\section*{Minimum tension for a stable void in a closed metal grain}

A metal grain of stress-free volume $V$ is enclosed by boundaries that no atom crosses. Without a void it carries the uniform hydrostatic tension $\sigma_0>0$. A spherical void of surface energy $\gamma$ per area can persist in it as a local minimum of the free energy if and only if
\begin{equation}
\sigma_0>\sigma_{\min}=\frac{8\gamma}{3}\left(\frac{2\pi B}{\gamma V}\right)^{1/4},
\label{result}
\end{equation}
where $B$ is the effective modulus that links void volume to lost tension.

\paragraph{Premises and signs.}
Tension counts as positive. The temperature is constant and no current flows while the void relaxes. One void of radius $R$ and volume $v=4\pi R^3/3$ lies inside the grain and fits there without touching a boundary. Its interior is empty and exerts no pressure. The number of atoms is fixed, and the volume held by vacancies is left out of the model. For each $R$, atoms have redistributed within the grain until the stress is uniform and hydrostatic. Metal and surroundings respond linearly, $\gamma$ is isotropic and constant, and the energy of the outer boundaries does not change.

\paragraph{``The void relaxes the stress.''}
The atoms that once filled the place of the void are still in the grain. They now share the space outside the void, so the metal is less dilated. Let $K$ be the bulk modulus of the metal. At tension $\sigma$ the metal occupies the volume $V(1+\sigma/K)$. The same tension pulls the surroundings inward and reduces the enclosed space from its value $V_{\rm c}$ at zero tension to $V_{\rm c}-V\sigma/M$, which defines the confinement stiffness $M$. Metal and void together fill this space:
\begin{equation}
V\left(1+\frac{\sigma}{K}\right)+v=V_{\rm c}-\frac{V\sigma}{M}.
\label{fill}
\end{equation}
Collecting the terms in $\sigma$ gives
\begin{equation}
\sigma=\sigma_0-\frac{B\,v}{V},\qquad
\frac1B=\frac1K+\frac1M,\qquad
\sigma_0=B\,\frac{V_{\rm c}-V}{V}.
\label{relax}
\end{equation}
Rigid walls are the limit $M\to\infty$, in which $B=K$. For any finite positive $M$ one has $B<K$. Because $V$ denotes the stress-free volume of the metal, Eq.~(\ref{relax}) follows from the linear laws without a further expansion in strain.

\paragraph{``The energy gained is the tension times the void volume.''}
The tension falls while the void grows, so the product must be replaced by an integral. The metal stores $\frac12\sigma^2V/K$ and the surroundings store $\frac12\sigma^2V/M$, together $\frac12\sigma^2V/B$. Relative to the grain without a void, the elastic energy changes by
\begin{equation}
\frac{V}{2B}\left(\sigma^2-\sigma_0^2\right)
=-\sigma_0v+\frac{B v^2}{2V}
=-\int_0^v\left(\sigma_0-\frac{B u}{V}\right)du .
\label{elastic}
\end{equation}
The factor $1/2$ in the quadratic term matters. The product $-\sigma v$, taken with the reduced tension, would contain $Bv^2/V$ instead. That amounts to replacing $B$ by $2B$ and would raise the threshold by the false factor 1.19.

Adding the surface energy $4\pi R^2\gamma$ and inserting $v=4\pi R^3/3$ gives the free energy of the void,
\begin{equation}
\Delta F(R)=4\pi\gamma R^2-\frac{4\pi}{3}\sigma_0R^3+\frac{8\pi^2B}{9V}R^6 .
\label{energy}
\end{equation}

\paragraph{``A sphere may be assumed.''}
At fixed $v$ the elastic energy in Eq.~(\ref{elastic}) does not depend on the shape of the void. By the isoperimetric theorem the sphere has the least area at that volume. With isotropic $\gamma$, a change of shape at fixed volume therefore cannot lower the energy. A minimum of $\Delta F$ with respect to $R$ is thus also a minimum with respect to small changes of shape.

\paragraph{``Set the derivative to zero.''}
Differentiation of Eq.~(\ref{energy}) and extraction of the common factor give
\begin{equation}
\frac{d\Delta F}{dR}=4\pi R^2\left[g(R)-\sigma_0\right],\qquad
g(R)=\frac{2\gamma}{R}+\frac{4\pi B}{3V}R^3 .
\label{slope}
\end{equation}
A stationary void with $R>0$ therefore satisfies $g(R)=\sigma_0$. By Eq.~(\ref{relax}) this is the same as
\begin{equation}
\sigma=\frac{2\gamma}{R}.
\label{laplace}
\end{equation}
The tension in this balance is the one that remains after relaxation. Putting $\sigma_0$ in its place would discard the finite size of the grain, and with it the second stationary radius.

\paragraph{``The equation has two roots or none.''}
The derivative of $g$ can be written as
\begin{equation}
g'(R)=-\frac{2\gamma}{R^2}+\frac{4\pi B}{V}R^2
=\frac{4\pi B}{VR^2}\left(R^4-R_*^4\right),\qquad
R_*=\left(\frac{\gamma V}{2\pi B}\right)^{1/4}.
\label{rstar}
\end{equation}
Hence $g$ falls for $R<R_*$ and rises for $R>R_*$. It grows without bound for $R\to0$ and for $R\to\infty$. Its least value is $g(R_*)$. In the second term of $g$, the definition of $R_*$ gives $\frac43\pi BR_*^4/V=\frac23\gamma$, so that
\begin{equation}
g(R_*)=\frac{1}{R_*}\left(2\gamma+\frac{2\gamma}{3}\right)
=\frac{8\gamma}{3R_*}=\sigma_{\min}.
\label{minimum}
\end{equation}
Inserting $R_*$ yields Eq.~(\ref{result}). For $\sigma_0>\sigma_{\min}$ there are two stationary radii, $R_1<R_*<R_2$.

\paragraph{``The larger root is the stable one.''}
The sign of the bracket in Eq.~(\ref{slope}) decides this. It is positive for $R<R_1$, negative between the roots and positive for $R>R_2$. The energy thus rises to a maximum at $R_1$, falls to a minimum at $R_2$ and rises again. A void smaller than $R_1$ lowers its energy by shrinking. A void larger than $R_1$ lowers its energy by moving towards $R_2$.

\paragraph{``Above'' means strictly above.}
At $\sigma_0=\sigma_{\min}$ the two roots merge at $R_*$. The bracket vanishes there but is positive on both sides, so $\Delta F$ has a level inflection and no minimum. For $\sigma_0<\sigma_{\min}$ the slope is positive at every $R>0$, and every void lowers its energy by shrinking. This proves both directions of the condition.

\paragraph{``Stable'' has two meanings.}
The state $R=0$ is itself a local minimum, since $\Delta F$ starts as $4\pi\gamma R^2$. To compare it with the void, set $x=R/R_*$ and $s=\sigma_0/\sigma_{\min}$. Equation~(\ref{energy}) and the condition $g(R)=\sigma_0$ become
\begin{equation}
\frac{\Delta F}{4\pi\gamma R_*^2}=x^2-\frac{8s}{9}x^3+\frac{x^6}{9},
\qquad x^4-4sx+3=0 .
\label{scaled}
\end{equation}
At a stationary radius $s=(x^4+3)/(4x)$. Eliminating $s$ leaves
\begin{equation}
\Delta F_{\rm stat}=\frac{4\pi\gamma R_*^2}{9}\,x^2\left(3-x^4\right).
\label{stationary}
\end{equation}
The void at $R_2$ has less energy than the grain without a void when $x_2>x_{\rm c}$, where $x_{\rm c}=$ 1.32 is the positive zero of the bracket in Eq.~(\ref{stationary}). On the branch $x>1$, $s$ increases with $x$, so this is a condition on the initial tension:
\begin{equation}
\sigma_0>\sigma_{\rm c}=\frac{x_{\rm c}^4+3}{4x_{\rm c}}\,\sigma_{\min}
=\frac{3}{2x_{\rm c}}\,\sigma_{\min}
=\frac{4\gamma}{x_{\rm c}R_*}.
\label{coexist}
\end{equation}
The ratio $\sigma_{\rm c}/\sigma_{\min}$ is 1.14. Between $\sigma_{\min}$ and $\sigma_{\rm c}$ the void is metastable: it sits in a local minimum, but the grain without a void has the lower energy. Above $\sigma_{\rm c}$ the void at $R_2$ is the state of least energy within the one-void model. Equation~(\ref{result}) is the condition for a local minimum to exist, and Eq.~(\ref{coexist}) is the condition for that minimum to be the lowest.

The free energy $\Delta F$ of the void, in units of $4\pi\gamma R_*^2$, is plotted against $R/R_*$, with the initial tension $\sigma_0$ held fixed along each curve. Below $\sigma_{\min}$ the curve rises throughout, and at $\sigma_{\min}$ it has a level inflection at $R_*$. Between the two thresholds a minimum lies above the line for the grain without a void; at $\sigma_{\rm c}$ it touches this line, and above $\sigma_{\rm c}$ it lies below.

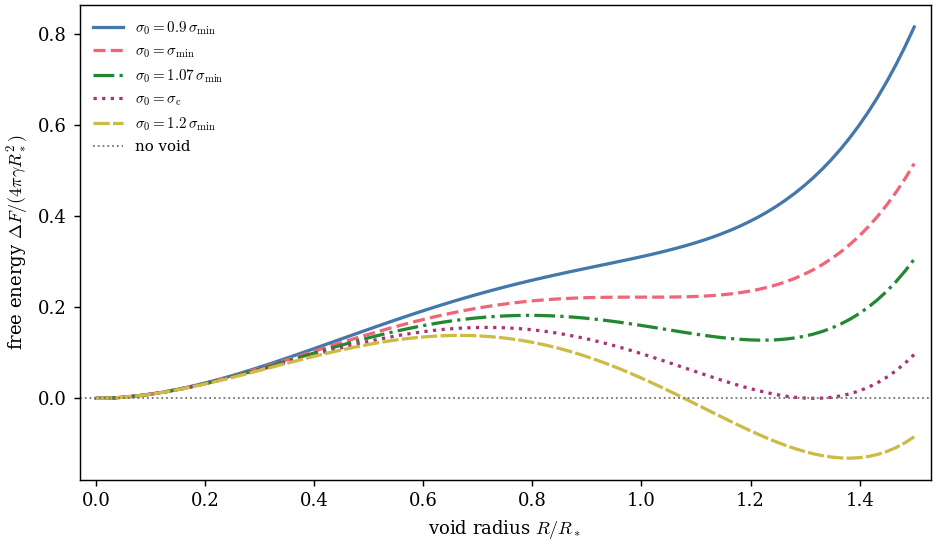

\paragraph{``The void removes the tension.''}
It removes a part of it. At the merging point the remaining tension is $2\gamma/R_*=\frac34\sigma_{\min}$. Every void in a local minimum has $R_2>R_*$, so by Eq.~(\ref{laplace}) the tension it leaves is positive and smaller than $\frac34\sigma_{\min}$.

\paragraph{``Small grains resist voids.''}
At fixed $B$ and $\gamma$ the threshold varies as $V^{-1/4}$. A grain with sixteen times the volume has half the threshold. In the limit $V\to\infty$ the threshold tends to zero, because a void of given size then relaxes no tension.

\paragraph{A bamboo grain of aluminium.}
Take a single grain between blocking boundaries, with stress-free sides of 300 nm, 200 nm and 200 nm. Rigid walls are assumed, so $B=K$. In a cubic crystal, a uniform dilatation $e$ means three equal normal strains $e/3$ and produces three equal normal stresses, each the sum of $C_{11}e/3$ and twice $C_{12}e/3$. Therefore
\begin{equation}
K=\frac{C_{11}+2C_{12}}{3}.
\label{bulk}
\end{equation}
The compiled room-temperature values $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa (listed by D. N. Blaschke), inserted as isothermal constants, give $K=$ 75.9 GPa. The surface energy is an assumed parameter, $\gamma=$ 1.0 J/m$^2$. The results below belong to this model grain.

Equations~(\ref{rstar}), (\ref{result}) and (\ref{coexist}) give

\begin{center}
\begin{tabular}{ll}
merging radius $R_*$ & 12.6 nm\\
threshold for a local minimum $\sigma_{\min}$ & 212 MPa\\
threshold for the lowest energy $\sigma_{\rm c}$ & 241 MPa
\end{tabular}
\end{center}

Let the initial tension be 300 MPa, which exceeds both thresholds. The quartic in Eq.~(\ref{scaled}), with $s=$ 1.42, has the roots $x_1=$ 0.545 and $x_2=$ 1.55. The corresponding radii are $R_1=$ 6.86 nm and $R_2=$ 19.5 nm. The diameter $2R_2$ is smaller than the shortest side of the grain, so the void fits. Equation~(\ref{stationary}) gives an energy of 1200 eV at the barrier $R_1$ and of −9300 eV at the minimum $R_2$, both relative to the grain without a void. The void at $R_2$ leaves a tension $2\gamma/R_2$ of 102 MPa.